\section*{Charge in a lined ultrapure-water heater: a wrong answer and its repair}

The attempt below is \textbf{wrong}. It takes the charge held in a tank with a conducting wall and assigns it to a tank with an insulating plastic wall.

\subsection*{The model}

A grounded metal heater is full of ultrapure water at $80\,^{\circ}$C. The inflow carries a constant current $I$ into it. The water has uniform permittivity $\varepsilon$ and conductivity $\kappa$, and its conduction current density is $\kappa\mathbf{E}$, with $\mathbf{E}$ the electric field. It is well mixed, so the outflow removes its free charge $Q$ at the rate $Q/\theta$, where the residence time $\theta$ is the volume divided by the volume flow rate. The ports pass charge by flow alone, with no conduction current or electric flux through them. SI units are used.

Take $I=1$ nA and $\theta=60$ s. For the hot water we assume $\varepsilon=60\,\varepsilon_0$ and $\kappa=5 \times 10^{-5}$ S/m, giving a relaxation time $\tau=\varepsilon/\kappa=1.06 \times 10^{-5}$ s. All numerical results belong to this model.

Now line the heater, so that the water sits in a plastic tank inside the grounded shell. For the uniform, ohmic liner we assume thickness $d=2$ mm, area $A=0.3$ m$^2$, permittivity $\varepsilon_w=2\,\varepsilon_0$ and conductivity $\kappa_w=10^{-14}$ S/m. Treated as a thin sheet, it has capacitance $C=\varepsilon_w A/d=2.66$ nF and resistance $R_w=d/(\kappa_w A)=6.67 \times 10^{11}\ \Omega$. A total enclosed charge $Q_t$ puts an area-averaged voltage $U=Q_t/C$ across it. We want $Q_t$ and $U$ in the steady state.

\subsection*{The wrong attempt}

Apply Gauss's law to a closed surface just inside the boundary of the water. The outward conduction current is
\begin{equation}\label{eq:gauss}
I_c=\oint\kappa\mathbf{E}\cdot d\mathbf{A}
=\frac{\kappa}{\varepsilon}\oint\varepsilon\mathbf{E}\cdot d\mathbf{A}
=\frac{Q}{\tau},
\end{equation}
whatever the shape of the tank. The charge balance of the liquid and its steady solution $Q_s$ are
\begin{equation}\label{eq:liquid}
\frac{dQ}{dt}=I-\frac{Q}{\tau}-\frac{Q}{\theta},
\qquad
Q_s=\frac{I\tau}{1+\tau/\theta}.
\end{equation}
No wall property appears, so, the attempt argues, the plastic tank holds the same charge as a metal one:
\begin{equation}\label{eq:wrong}
Q_t=Q_s\qquad\textbf{(wrong)}.
\end{equation}
The wrong answer is $Q_t=1.06 \times 10^{-14}$ C and $U=4.00 \times 10^{-6}$ V, decaying with time constant $\tau$ once the flow stops.

\subsection*{The symptom}

In a steady state the currents leaving the heater must add up to $I$. The outflow carries $Q_s/\theta=1.77 \times 10^{-16}$ A. At the claimed voltage the liner passes $U/R_w=6.00 \times 10^{-18}$ A. Together they make up a fraction $1.83 \times 10^{-7}$ of the incoming current. The rest enters and does not leave, so the claimed state cannot be steady.

\subsection*{The faulty line}

Equations \eqref{eq:gauss} and \eqref{eq:liquid} use properties of the water alone, and they hold for the bulk liquid behind either wall. The fault is Eq.~\eqref{eq:wrong}. The term $Q/\tau$ is the current that \emph{arrives} at the wall. Grounded metal passes it to ground. At a plastic wall it builds up a surface charge $Q_w$, which the attempt omitted:
\begin{equation}
Q_t=Q+Q_w.
\end{equation}

\subsection*{The mended derivation}

Take the wall charge to stay at the interface, where the flow does not remove it. Draw a second closed surface just within the plastic. It encloses $Q_t$, so the argument of Eq.~\eqref{eq:gauss} gives a leakage current $Q_t/\tau_w$, with $\tau_w=\varepsilon_w/\kappa_w$. The interface therefore obeys
\begin{equation}\label{eq:wall}
\frac{dQ_w}{dt}=\frac{Q}{\tau}-\frac{Q_t}{\tau_w}.
\end{equation}
Adding the liquid balance gives
\begin{equation}\label{eq:total}
\frac{dQ_t}{dt}=I-\frac{Q}{\theta}-\frac{Q_t}{\tau_w},
\end{equation}
whose steady solution is
\begin{equation}\label{eq:right}
Q_t=\frac{I\tau_w}{1+\tau/\theta}=\frac{\tau_w}{\tau}\,Q_s.
\end{equation}
This too is independent of shape. The outflow $I\tau/(\theta+\tau)$ and the leakage $I\theta/(\theta+\tau)$ now add up to $I$.

When flow and feed current stop, Eq.~\eqref{eq:total} reduces to $dQ_t/dt=-Q_t/\tau_w$. The bulk charge decays with $\tau$, but the total decays with $\tau_w$. For a perfect insulator, $\kappa_w=0$, the running heater has no steady state: once $Q$ has settled, $Q_t$ grows at the constant rate $I/(1+\tau/\theta)$.

\subsection*{The size of the error}

In the bare, grounded metal heater, $Q_s=1.06 \times 10^{-14}$ C is the correct charge held by the water. For the lined heater the comparison is:

\begin{center}
\begin{tabular}{lll}
\hline
Quantity & Wrong attempt & Mended \\
\hline
Enclosed charge (C) & $1.06 \times 10^{-14}$ & $1.77 \times 10^{-6}$ \\
Liner voltage (V) & $4.00 \times 10^{-6}$ & $667$ \\
Decay time (s) & $1.06 \times 10^{-5}$ & $1770$ \\
\hline
\end{tabular}
\end{center}

The attempt is too low in every row by the factor $\tau_w/\tau=1.67 \times 10^{8}$.

Finally, relax the premise on the ports by letting one water column conduct to a grounded fitting. Assume a length $L=1$ m and a cross-section $a=1$ cm$^2$, and treat the column as a lumped resistance $R_c=L/(\kappa a)=2.00 \times 10^{8}\ \Omega$. With the tank water taken as an equipotential at $U$, Eq.~\eqref{eq:total} gains the loss term $Q_t/(R_cC)$, and the steady charge becomes
\begin{equation}
Q_t=\frac{I}{1+\tau/\theta}\left(\frac{1}{\tau_w}+\frac{1}{R_cC}\right)^{-1}.
\end{equation}
The voltage falls to $0.200$ V, and Eq.~\eqref{eq:wrong} is still too low by a factor of $5.00 \times 10^{4}$. The charge held by the lined heater is thus set by its paths to ground, which Eq.~\eqref{eq:liquid} does not contain.

The steady enclosed charge $Q_t$ is plotted against the liner conductivity $\kappa_w$, with $I=1$ nA, $\theta=60$ s and the other parameters held fixed. With the liner alone, $Q_t$ falls as $1/\kappa_w$ and meets the constant wrong answer $Q_s$ only where $\tau_w=\tau$, at $\kappa_w=1.67 \times 10^{-6}$ S/m, far above the assumed value. The grounded water column becomes the main path to ground below $\kappa_w=3.33 \times 10^{-11}$ S/m, where $R_w=R_c$, and makes the charge level off at $5.31 \times 10^{-10}$ C.

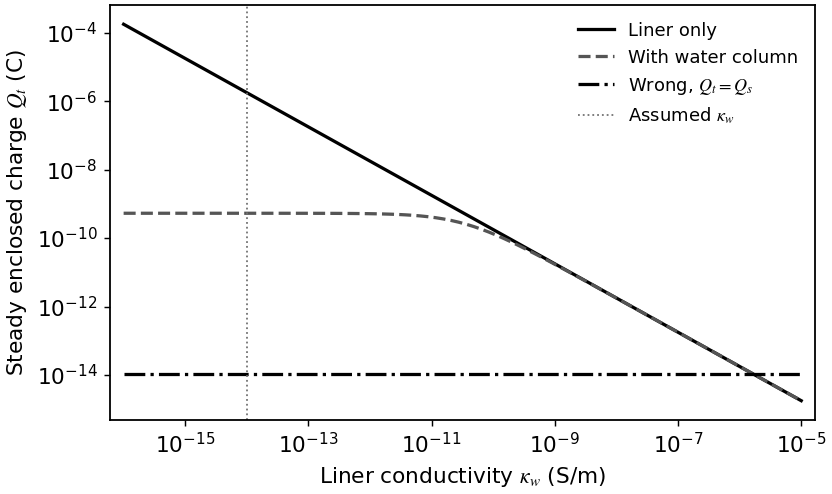

